\section*{Why a thinner ferroelectric film needs a larger coercive field}

\textbf{Lecturer.} Take a uniaxial ferroelectric film of thickness $d$ between two metal electrodes, with the polar axis $z$ along the film normal. SI units hold throughout. The film starts with polarisation $-P_s$, and the applied field $E>0$ points along $+z$. A reversed domain with polarisation $+P_s$ grows from the electrode at $z=0$ as half of a prolate spheroid with base radius $r$ and length $l\gg r$. Its wall costs an energy $\sigma$ per area, whatever the wall's orientation. Energies are counted from the unreversed film at the same voltage.

\subsection*{Problem 1: field gain and wall cost}

Find the field energy and the wall energy of the needle.

\textbf{Student.} The field term should be $-P_sE$ times the volume.

\textbf{Lecturer.} That is half of it. The energy density $-PE$ goes from $+P_sE$ to $-P_sE$, a change of $-2P_sE$. The radius at height $z$ is $\rho=r\sqrt{1-z^2/l^2}$, so the volume is
\begin{equation}
V=\int_0^l \pi\rho^2\,dz=\frac{2\pi}{3}r^2l .
\end{equation}

\textbf{Student.} For the wall I would integrate $2\pi\rho\,dz$ and ignore the slope $\rho'=d\rho/dz$. But the slope diverges at the tip.

\textbf{Lecturer.} Keep it, then. Since $\rho\rho'=-r^2z/l^2$, the product $\rho\sqrt{1+\rho'^2}$ stays finite. With $x=z/l$ and $e^2=1-r^2/l^2$,
\begin{equation}
A=2\pi rl\int_0^1\sqrt{1-e^2x^2}\,dx\;\longrightarrow\;\frac{\pi^2}{2}rl
\qquad (l\gg r).
\end{equation}
The two energies are therefore
\begin{equation}
-aE\,r^2l+b\,rl,\qquad a=\frac{4\pi P_s}{3},\qquad b=\frac{\pi^2\sigma}{2}.
\label{eq:ab}
\end{equation}

\subsection*{Problem 2: the depolarisation energy}

The film responds as a linear dielectric with relative permittivity $\varepsilon_c$ along $z$ and $\varepsilon_a$ across it. Find the electrostatic energy of the bound charge on the needle.

\textbf{Student.} Half a spheroid on a metal plate has no simple field.

\textbf{Lecturer.} Its mirror image completes it. Reflecting the needle in the electrode, with the same $P_z$, gives a full spheroid whose potential is odd in $z$ and so vanishes on the plate. The half needle has half the energy of the full spheroid.

\textbf{Student.} And the images in the other electrode?

\textbf{Lecturer.} The model leaves them out; that is a premise. Let $S(\mathbf k)$ be the Fourier transform of the function that is 1 inside the full spheroid and 0 outside. The change of polarisation is $2P_s$, so the bound charge has the transform $-2ik_zP_sS$. Poisson's equation then gives
\begin{equation}
W_{\mathrm{full}}=\frac{(2P_s)^2}{2\varepsilon_0}\int\frac{d^3k}{(2\pi)^3}\,
|S|^2\,\frac{k_z^2}{\varepsilon_ak_\perp^2+\varepsilon_ck_z^2}.
\end{equation}
For a spheroid, $S$ depends only on $q^2=r^2k_\perp^2+l^2k_z^2$. The fraction depends only on the direction cosine $w=lk_z/q$, so it can be averaged over directions. Parseval's theorem turns the rest into the full volume $4\pi r^2l/3$:
\begin{equation}
W_{\mathrm{full}}=\frac{2P_s^2}{\varepsilon_0}\,\frac{4\pi r^2l}{3}\,G,\qquad
G=\int_0^1\frac{w^2\,dw}{\varepsilon_a(l/r)^2(1-w^2)+\varepsilon_cw^2}.
\end{equation}
With $\eta^2=1-\varepsilon_cr^2/(\varepsilon_al^2)$, taken positive, the integral is
\begin{equation}
G=\frac{r^2}{\varepsilon_al^2}\,\frac{\operatorname{artanh}\eta-\eta}{\eta^3}
\;\longrightarrow\;\frac{r^2}{\varepsilon_al^2}\,L,\qquad
L=\ln\frac{2\kappa l}{r}-1,\quad \kappa=\sqrt{\frac{\varepsilon_a}{\varepsilon_c}},
\end{equation}
for $\kappa l/r\gg1$. Half of $W_{\mathrm{full}}$ is
\begin{equation}
W_d=c\,\frac{r^4}{l},\qquad c=c_0L,\qquad c_0=\frac{4\pi P_s^2}{3\varepsilon_0\varepsilon_a}.
\label{eq:c}
\end{equation}

\textbf{Student.} The polarisation points along $z$, yet $\varepsilon_a$ is in front. I expected $\varepsilon_c$.

\textbf{Lecturer.} In a long needle the term with $\varepsilon_a(l/r)^2$ controls the denominator of $G$ except near $w=1$. That leaves $\varepsilon_c$ inside the logarithm.

\subsection*{Problem 3: the critical needle}

Hold $L$, and hence $c$, fixed. Find the stationary point of
\begin{equation}
W(r,l)=-aE\,r^2l+b\,rl+c\,\frac{r^4}{l}.
\end{equation}

\textbf{Student.} I set both derivatives to zero. Dividing $\partial W/\partial r$ by $l$ and $\partial W/\partial l$ by $r$ gives
\begin{equation}
-2aEr+b+\frac{4cr^3}{l^2}=0,\qquad -aEr+b-\frac{cr^3}{l^2}=0 .
\end{equation}

\textbf{Lecturer.} Subtract twice the second equation from the first. This leaves $6cr^3/l^2=b$, and the second equation then gives $aEr=5b/6$. Hence
\begin{equation}
r_*=\frac{5b}{6aE},\qquad l_*=\left(\frac{6c}{b}\right)^{1/2}r_*^{3/2}.
\label{eq:crit}
\end{equation}

\textbf{Student.} How do I know this is a barrier and not a stable needle?

\textbf{Lecturer.} Write $r=r_*u$, $l=l_*v$. Then
\begin{equation}
\frac{W}{b\,r_*l_*}=-\frac56u^2v+uv+\frac{u^4}{6v}.
\end{equation}
At $u=v=1$ the second derivatives are $1/3$, $1/3$ and, for the mixed one, $-4/3$. Their determinant is $-5/3$. A negative determinant means a saddle, and its height is $W_*=b\,r_*l_*/3$.

\subsection*{Problem 4: the thickness law}

Define the coercive field $E_c$ by $l_*=d$. Find $E_c$ and the coercive voltage $V_c=E_cd$, still at fixed $L$.

\textbf{Student.} Why should the film care whether the critical needle fits?

\textbf{Lecturer.} The criterion is a premise of the model. By \eqref{eq:crit}, $l_*$ varies as $E^{-3/2}$. Below $E_c$ the saddle would lie at a length greater than the film thickness; from $E_c$ upwards it fits. With $l_*=d$, \eqref{eq:crit} gives $r_*=(bd^2/6c)^{1/3}$, and $E=5b/(6ar_*)$ becomes
\begin{equation}
E_c=\frac{3}{4\pi P_s}\,\frac{5b}{6}\left(\frac{6c}{b}\right)^{1/3}d^{-2/3}.
\label{eq:jkd}
\end{equation}

\textbf{Student.} There is a $P_s$ in the denominator and another inside $c$. Which one wins?

\textbf{Lecturer.} Insert \eqref{eq:ab} and \eqref{eq:c}:
\begin{equation}
E_c=5\left(\frac{\pi\sigma}{16\,d}\right)^{2/3}
\left(\frac{L}{\varepsilon_0\varepsilon_aP_s}\right)^{1/3}.
\label{eq:compact}
\end{equation}
The factor $P_s^{-1}$ from the field term meets $P_s^{2/3}$ from depolarisation, which leaves $P_s^{-1/3}$. This is the Janovec--Kay--Dunn law: at fixed $L$,
\begin{equation}
E_c\propto\sigma^{2/3}P_s^{-1/3}\varepsilon_a^{-1/3}d^{-2/3},\qquad V_c\propto d^{1/3}.
\end{equation}

\textbf{Student.} So thinning the film raises the field but lowers the voltage.

\textbf{Lecturer.} Yes. A film eight times thinner needs four times the field and half the voltage.

\subsection*{Problem 5: releasing the logarithm}

\textbf{Student.} You held $L$ fixed, but it contains $l/r$. I don't trust the $2/3$.

\textbf{Lecturer.} Then repeat the calculation with $L$ free, and find the local exponent of $E_c(d)$.

\textbf{Student.} Now $\partial L/\partial l=1/l$ and $\partial L/\partial r=-1/r$. With $y=c_0r^3/l^2$ the two conditions are
\begin{equation}
-2aEr+b+(4L-1)y=0,\qquad -aEr+b+(1-L)y=0 .
\end{equation}

\textbf{Lecturer.} The same subtraction gives $y=b/(6L-3)$, and then
\begin{equation}
aEr=b\,\frac{5L-2}{6L-3}.
\end{equation}
For $L\to\infty$ this returns to $5b/6$. Set $l=d$ and use $L$ itself as the parameter. The aspect ratio is $p=d/r=e^{L+1}/(2\kappa)$, where $e$ is now the base of natural logarithms, so
\begin{equation}
d=\frac{b}{c_0}\,\frac{p^3}{6L-3},\qquad
E_c=\frac{b}{a}\,\frac{5L-2}{6L-3}\,\frac{p}{d}.
\label{eq:param}
\end{equation}
Since $d\ln p/dL=1$, the logarithmic derivatives are
\begin{equation}
\frac{d\ln d}{dL}=\frac{6L-5}{2L-1},\qquad
\frac{d\ln E_c}{dL}=-\frac{10L-9}{5L-2},
\end{equation}
and their ratio is the local exponent
\begin{equation}
\frac{d\ln E_c}{d\ln d}=-\frac{(10L-9)(2L-1)}{(5L-2)(6L-5)}.
\label{eq:slope}
\end{equation}

\textbf{Student.} For large $L$ that tends to $-2/3$, so the $2/3$ is a limit. Is the stationary point still a saddle?

\textbf{Lecturer.} In the scaled variables of Problem 3 the determinant becomes $-(10L-9)/[3(2L-1)]$, which is negative for $10L>9$. The height keeps its form. Stretch $r$ and $l$ by a common factor $s$: $L$ does not change, the field and depolarisation terms grow as $s^3$, and the wall term $B=b\,rl$ grows as $s^2$. Stationarity at $s=1$ makes the first two terms add up to $-2B/3$, so $W_*=B/3$.

\subsection*{Problem 6: a thin memory-oxide film}

Apply the result to a model ferroelectric memory-oxide film with assumed parameters $P_s=0.2$ C/m$^2$, $\sigma=0.02$ J/m$^2$, $\varepsilon_a=40$ and $\varepsilon_c=20$. Take thicknesses of 10, 20, 40 and 80 nm.

\textbf{Lecturer.} Eliminating $p$ from \eqref{eq:param} gives one equation for $L$ at each thickness:
\begin{equation}
L+1=\ln(2\kappa)+\frac13\ln\!\left[\frac{c_0d}{b}(6L-3)\right].
\end{equation}
Take the root with $10L>9$, where the stationary point is a saddle. Then $r_*=d/p$, and \eqref{eq:param} supplies the field. The last column is \eqref{eq:compact} with $L$ frozen at its value for the 20 nm film.

\begin{center}
\begin{tabular}{cccccc}
$d$ (nm) & $L$ & $r_*$ (nm) & $E_c$ (V/nm) & $V_c$ (V) & frozen $E_c$ (V/nm)\\
\hline
10 & 2.08 & 1.30 & 0.0802 & 0.802 & 0.0863\\
20 & 2.37 & 1.95 & 0.0530 & 1.06 & 0.0544\\
40 & 2.64 & 2.96 & 0.0347 & 1.39 & 0.0343\\
80 & 2.91 & 4.52 & 0.0226 & 1.81 & 0.0216
\end{tabular}
\end{center}

\textbf{Student.} The two field columns disagree.

\textbf{Lecturer.} By less than a tenth in every row. The thicker film has the larger $L$, so its field falls more slowly than $d^{-2/3}$. At 20 nm, \eqref{eq:slope} gives a local exponent of −0.605. From the thinnest film to the thickest, the field drops by a factor of 3.55 instead of 4, and the voltage rises by a factor of 2.26 instead of 2.

With $L$ free, the coercive voltage rises more steeply with thickness than with $L$ frozen at its 20 nm value, so the free curve starts below the frozen one and ends above it. Both are plotted for $P_s=0.2$ C/m$^2$, $\sigma=0.02$ J/m$^2$, $\varepsilon_a=40$ and $\varepsilon_c=20$.

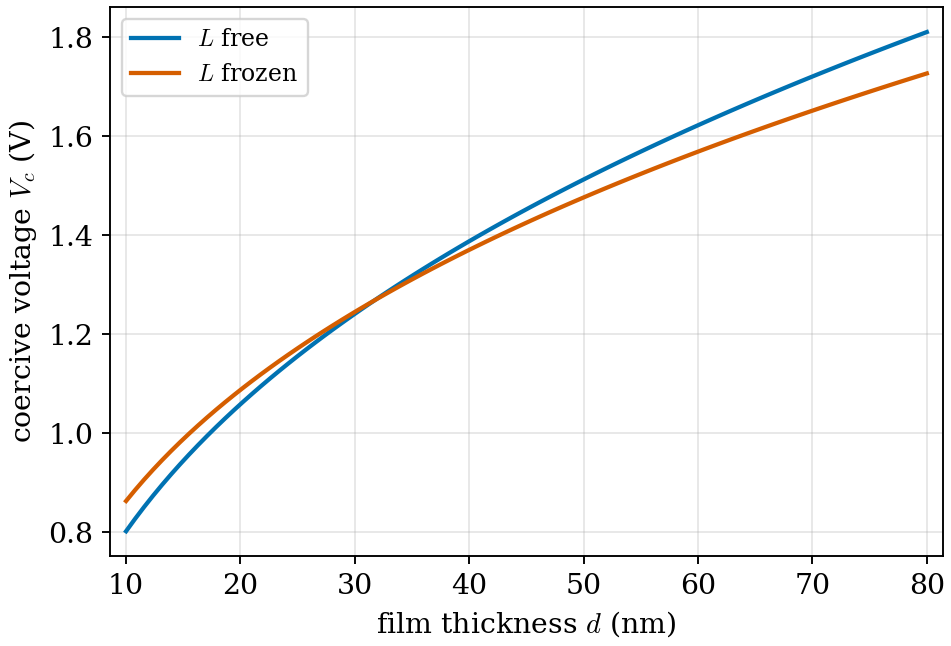

\textbf{Student.} Then at $E_c$ heat carries the film over the saddle, and it switches?

\textbf{Lecturer.} Compute the height. At 10 nm, $W_*=b\,r_*d/3$ is 2.67 eV, or 103 times $k_BT$ at 300 K. It is larger still in the thicker films, because both $r_*$ and $d$ are larger. The Boltzmann factor $e^{-W_*/k_BT}$ is therefore largest in the thinnest film, where it is 1 × 10⁻⁴⁵. The field $E_c$ therefore marks where the critical needle fits into the model film; it does not mark where the barrier becomes comparable with $k_BT$.